Light reflected from the substrate interferes with the incoming light, so a photoresist is exposed in layers. Where the local dose is $D$, a fraction $M=e^{-CD}$ of the photoactive compound survives; here $C=0.05\ \mathrm{cm^2/mJ}$. The figure applies this law to a single plane wave at normal incidence in a film without absorption, for two ratios $r$ of reflected to incoming field amplitude. Both films receive the same mean dose. Do they keep the same amount of compound?

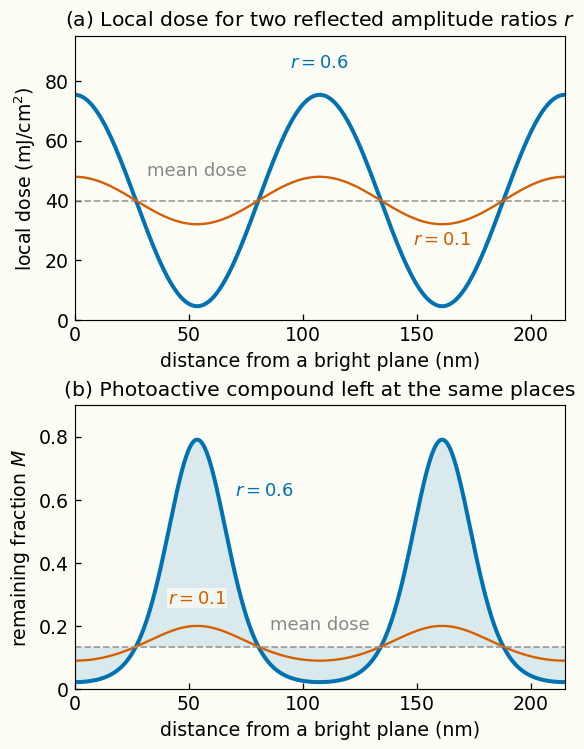

In panel (a) each curve spends as much area above the dashed line as below it. In panel (b) the blue shading shows that this balance is lost. The average remaining fraction $\langle M\rangle$ is not drawn, but it can be estimated from the shaded areas.

Take one full period, from the dashed-line crossing near 27 nm to the one near 134 nm. It holds one peak and one trough, each half a period wide. Read two lengths from the blue curve: the height $h$ of the peak above the dashed line and the depth $d$ of the trough below it.

The peak is nearly a triangle: what its flared feet lack, its rounded top restores. Its area is half of height times width, and spread over the whole period it raises the average by $h/4$. The trough has a broad floor, so its area lies between that of a triangle and that of a rectangle. Taking three quarters of the rectangle lowers the average by $3d/8$. Hence

$$\langle M\rangle\approx M_0+\frac h4-\frac{3d}{8},$$

where $M_0=e^{-2}\approx0.135$ is the level of the dashed line. Your readings should give about 0.26; exact averaging gives 0.263. The film keeps nearly twice as much compound as one exposed uniformly to the same mean dose.

The result can also be expressed as a dose. A uniform exposure that leaves 0.26 requires

$$D_\text{eff}=-\frac{\ln 0.26}{C}\approx 27\ \mathrm{mJ/cm^2}.$$

Measured by total conversion, the standing wave has cost a third of the mean dose. The loss arises in the bright planes, where the blue curve runs close to zero: extra dose there finds little compound left to convert, while the dark planes go short.

Now compare the orange curve. Its peaks and troughs almost cancel, and its average is 0.141, barely above the dashed line. Over a period, the part of the response that is linear in the dose variation averages to zero. What remains comes from the curvature of the exponential and, for small variations, grows as the square of their amplitude. Weak reflection therefore leaves visible layers in $M$ but hardly changes the total amount of compound.